# Emitter-limited gain of an npn transistor with incomplete ionisation and gap narrowing

## 1. Conventions and premises

Subscripts $E$ and $B$ denote the n-type emitter and the p-type base. $q>0$ is the elementary charge and $k$ the Boltzmann constant. Current densities $J$ are magnitudes. The gain is the dc common-emitter gain $\beta=J_C/J_B$ in forward-active operation.

1. One dimension, steady state, each neutral region uniformly doped. The neutral base has thickness $W_B$, the neutral emitter $W_E$.
2. Nondegenerate carriers (Boltzmann statistics). $N_C$ and $N_V$ are the same in emitter and base.
3. Heavy doping reduces the gap from $E_{g0}$ to $E_{g0}-\Delta_E$ in the emitter and to $E_{g0}-\Delta_B$ in the base. The narrowings $\Delta_E,\Delta_B$ are positive energies.
4. Low injection: the majority densities keep their equilibrium values $n_E$ and $p_B$. Minority carriers move by diffusion.
5. Both quasi-Fermi levels are flat across the emitter–base depletion layer. The junction voltage $V$ satisfies $e^{qV/kT}\gg1$, so equilibrium minority densities are dropped against injected ones.
6. The minority density is zero at the collector edge of the base and at the emitter contact.
7. Recombination in depletion layers and at surfaces, collector leakage and avalanche multiplication are left out.

## 2. Majority densities

An acceptor level lies $E_A$ above the valence band edge and has degeneracy factor $g_A$. With Fermi level $F$ and valence band edge $E_V$, its occupation gives

$$N_A^-=\frac{N_A}{1+g_A\,e^{(E_V+E_A-F)/kT}} .$$

Boltzmann statistics give $e^{(E_V-F)/kT}=p_B/N_V$. Hence

$$N_A^-=\frac{N_A}{1+p_B/p_1},\qquad p_1=\frac{N_V}{g_A}e^{-E_A/kT}.$$

Without compensating donors, and with minority electrons dropped from the charge balance, neutrality reads $p_B=N_A^-$. This is $p_B^2+p_1p_B-p_1N_A=0$, with positive root

$$p_B=\frac{p_1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).$$

The emitter follows by exchanging carriers. A donor level $E_D$ below the conduction band edge, with factor $g_D$ and no compensation, gives

$$n_E=\frac{n_1}{2}\left(\sqrt{1+\frac{4N_D}{n_1}}-1\right),\qquad n_1=\frac{N_C}{g_D}e^{-E_D/kT}.$$

$E_A$ and $E_D$ are measured from the band edges of the doped regions. The densities $p_B$ and $n_E$ are therefore the ionised dopant densities, not $N_A$ and $N_D$.

## 3. Injected minority densities

Multiplying the Boltzmann expressions for $n$ and $p$ in equilibrium eliminates the Fermi level:

$$n_{iB}^2=N_CN_V\,e^{-(E_{g0}-\Delta_B)/kT},\qquad n_{iE}^2=N_CN_V\,e^{-(E_{g0}-\Delta_E)/kT}.$$

Flat quasi-Fermi levels are separated by $qV$ at both depletion edges. Each product $np$ is then raised by $e^{qV/kT}$. Division by the fixed majority density gives the injected densities

$$n_0=\frac{n_{iB}^2}{p_B}e^{qV/kT}\ \text{(base)},\qquad p_0=\frac{n_{iE}^2}{n_E}e^{qV/kT}\ \text{(emitter)}.$$

## 4. Electron current through the base

Let $x$ run from the emitter edge of the base to its collector edge. With electron lifetime $\tau_{nB}$ and $L_{nB}^2=D_{nB}\tau_{nB}$, continuity reads $n''=n/L_{nB}^2$. The boundary values $n(0)=n_0$ and $n(W_B)=0$ select

$$n(x)=n_0\,\frac{\sinh[(W_B-x)/L_{nB}]}{\sinh(W_B/L_{nB})}.$$

Set $u=W_B/L_{nB}$. The current at the collector edge is

$$J_C=-qD_{nB}\,n'(W_B)=\frac{qD_{nB}n_0}{W_B}\,\frac{u}{\sinh u}.$$

The base supplies one hole for each electron that recombines there:

$$J_{r}=\frac{q}{\tau_{nB}}\int_0^{W_B}n\,dx=\frac{qD_{nB}n_0}{L_{nB}}\,\frac{\cosh u-1}{\sinh u}=J_C(\cosh u-1).$$

## 5. Hole current into the emitter

Let $y$ be the distance from the depletion edge into the emitter. The same equation with $p(0)=p_0$, $p(W_E)=0$ and diffusion length $L_{pE}$ gives a $\sinh$ profile. Its slope at $y=0$ yields

$$J_{pE}=-qD_{pE}\,p'(0)=\frac{qD_{pE}p_0}{L_{pE}}\coth w,\qquad w=\frac{W_E}{L_{pE}}.$$

## 6. Gain

The base current is $J_B=J_{pE}+J_r$. Define

$$\beta_E=\frac{D_{nB}L_{pE}\,n_0}{D_{pE}W_B\,p_0}.$$

Dividing $J_B$ by $J_C$ gives, within the premises,

$$\frac1\beta=\frac{1}{\beta_E}\,\frac{\sinh u}{u}\,\coth w+\cosh u-1 .$$

Three limits reduce this to the emitter term:

- **Short base**, $u\ll1$: $\sinh u/u\to1$ and $\cosh u-1\to u^2/2$.
- **Thick emitter**, $w\gg1$: $\coth w\to1$.
- **Emitter-limited base current**: $u^2/2\ll1/\beta_E$. This is a separate condition, because $u\ll1$ alone does not make base recombination small against hole injection.

Then $\beta\to\beta_E$. In $n_0/p_0$ the voltage factor cancels:

$$\frac{n_0}{p_0}=\frac{n_E}{p_B}\,\frac{n_{iB}^2}{n_{iE}^2}
=\frac{n_E}{p_B}\,e^{-(\Delta_E-\Delta_B)/kT}.$$

The common factor $N_CN_V e^{-E_{g0}/kT}$ has cancelled as well. The result is

$$\boxed{\;\beta=\frac{D_{nB}L_{pE}\,n_E}{D_{pE}W_B\,p_B}\exp\!\left[-\frac{\Delta_E-\Delta_B}{kT}\right]\;}$$

Narrowing in the emitter raises $p_0$ and lowers the gain. Narrowing in the base raises $n_0$ and raises the gain.

## 7. Effect of heating

Take $W_B$, the dopant densities, $E_A$, $E_D$ and both narrowings independent of temperature, and $N_C,N_V\propto T^{3/2}$. Let $f_B=p_B/N_A$ and $f_E=n_E/N_D$.

The neutrality equation is $p_B^2/(N_A-p_B)=p_1$. Its logarithmic derivative is

$$\left(2+\frac{p_B}{N_A-p_B}\right)\frac{d\ln p_B}{d\ln T}=\frac{d\ln p_1}{d\ln T}=\frac32+\frac{E_A}{kT}.$$

Therefore

$$h_B\equiv\frac{d\ln p_B}{d\ln T}=\frac{1-f_B}{2-f_B}\left(\frac32+\frac{E_A}{kT}\right),$$

$$h_E\equiv\frac{d\ln n_E}{d\ln T}=\frac{1-f_E}{2-f_E}\left(\frac32+\frac{E_D}{kT}\right).$$

Write $s=d\ln(D_{nB}L_{pE}/D_{pE})/d\ln T$ for the transport factor. Differentiating the logarithm of the boxed result gives

$$\frac{d\ln\beta}{d\ln T}=s+h_E-h_B+\frac{\Delta_E-\Delta_B}{kT}.$$

For $f_B<1$, $h_B$ is positive: thermal ionisation of base acceptors by itself lowers the gain. Donor ionisation acts the other way, and so does the narrowing term when $\Delta_E>\Delta_B$. The gain falls on heating if and only if

$$h_B>s+h_E+\frac{\Delta_E-\Delta_B}{kT}.$$

## 8. Illustration: model 4H-SiC npn at 525 K

The undoped gap is 3.26 eV (compiled value, Deguchi 2016, temperature not stated). It is assumed to hold at 525 K. It enters the currents but cancels from the gain. All parameters in this table are assumed, for the stated temperature:

| Quantity | Emitter | Base |
|---|---:|---:|
| Dopant density (cm⁻³) | 5 × 10¹⁸ | 5 × 10¹⁷ |
| Ionisation energy (meV) | 70 | 200 |
| Degeneracy factor | 2 | 4 |
| Gap narrowing (meV) | 70 | 30 |
| Minority diffusion coefficient (cm²/s) | 1 | 10 |
| Minority diffusion length (µm) | 0.5 | 20 |
| Neutral thickness (µm) | 2 | 0.5 |

The assumed densities of states are $N_C=$ 4 × 10¹⁹ cm⁻³ and $N_V=$ 6 × 10¹⁹ cm⁻³.

**Ionisation.** The formulas of section 2 give $n_E=$ 2.95 × 10¹⁸ cm⁻³ and $p_B=$ 2.23 × 10¹⁷ cm⁻³. The ionised fractions are $f_E=$ 0.590 and $f_B=$ 0.447.

**Gain.** The exponential factor is 0.413, and the boxed result gives

$\beta=$ **54.6**.

Putting $N_D$ and $N_A$ in place of $n_E$ and $p_B$ would give 41.3. Here incomplete ionisation raises the gain, because $f_B<f_E$.

**Limits.** The full expression of section 6 gives 53.6, which differs from the emitter-limited value by 1.8 %.

**Injection level.** At a junction voltage of 2.5 V, $J_C=$ 33.8 A/cm² and $J_{pE}=$ 0.620 A/cm² in the limiting forms. The ratio $n_0/p_B$ is 0.0047 and $p_0/n_E$ is 6.5 × 10⁻⁵. Both are below one hundredth, consistent with low injection.

**Heating.** For an assumed $s=$ 0, the contributions to $d\ln\beta/d\ln T$ are:

| Term | Value |
|---|---:|
| Donor ionisation, $+h_E$ | 0.885 |
| Acceptor ionisation, $-h_B$ | −2.11 |
| Gap narrowing, $(\Delta_E-\Delta_B)/kT$ | 0.884 |
| Sum | −0.339 |

The sum is negative. In this model the acceptor term outweighs the other two, and the gain falls on heating at 525 K.

Does the gain keep falling as the temperature rises further? The plot shows the boxed result against temperature, with $N_C,N_V\propto T^{3/2}$, $s=$ 0 and the other parameters of the table held fixed, beside the same formula with all dopants ionised. With incomplete ionisation the gain falls steeply at first and passes a shallow minimum near 640 K, whereas with complete ionisation it rises throughout.

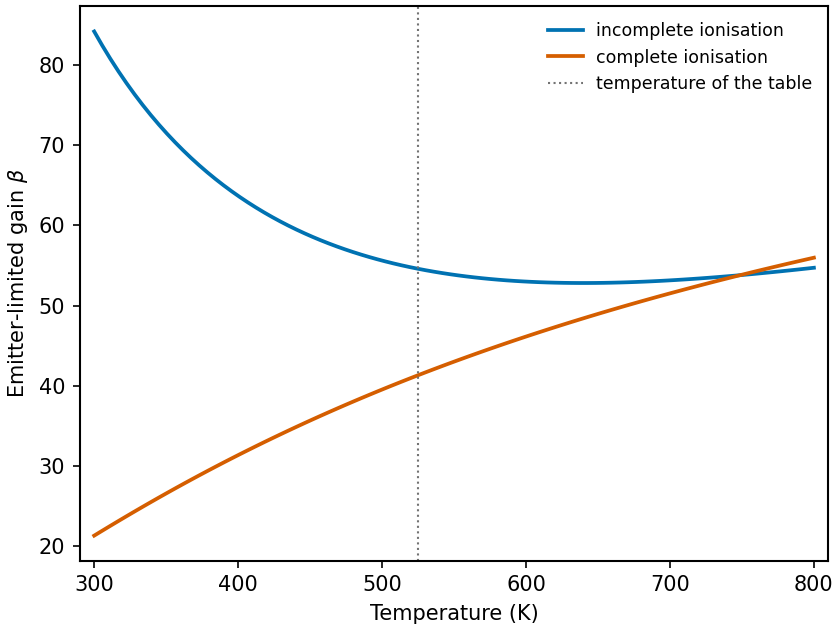

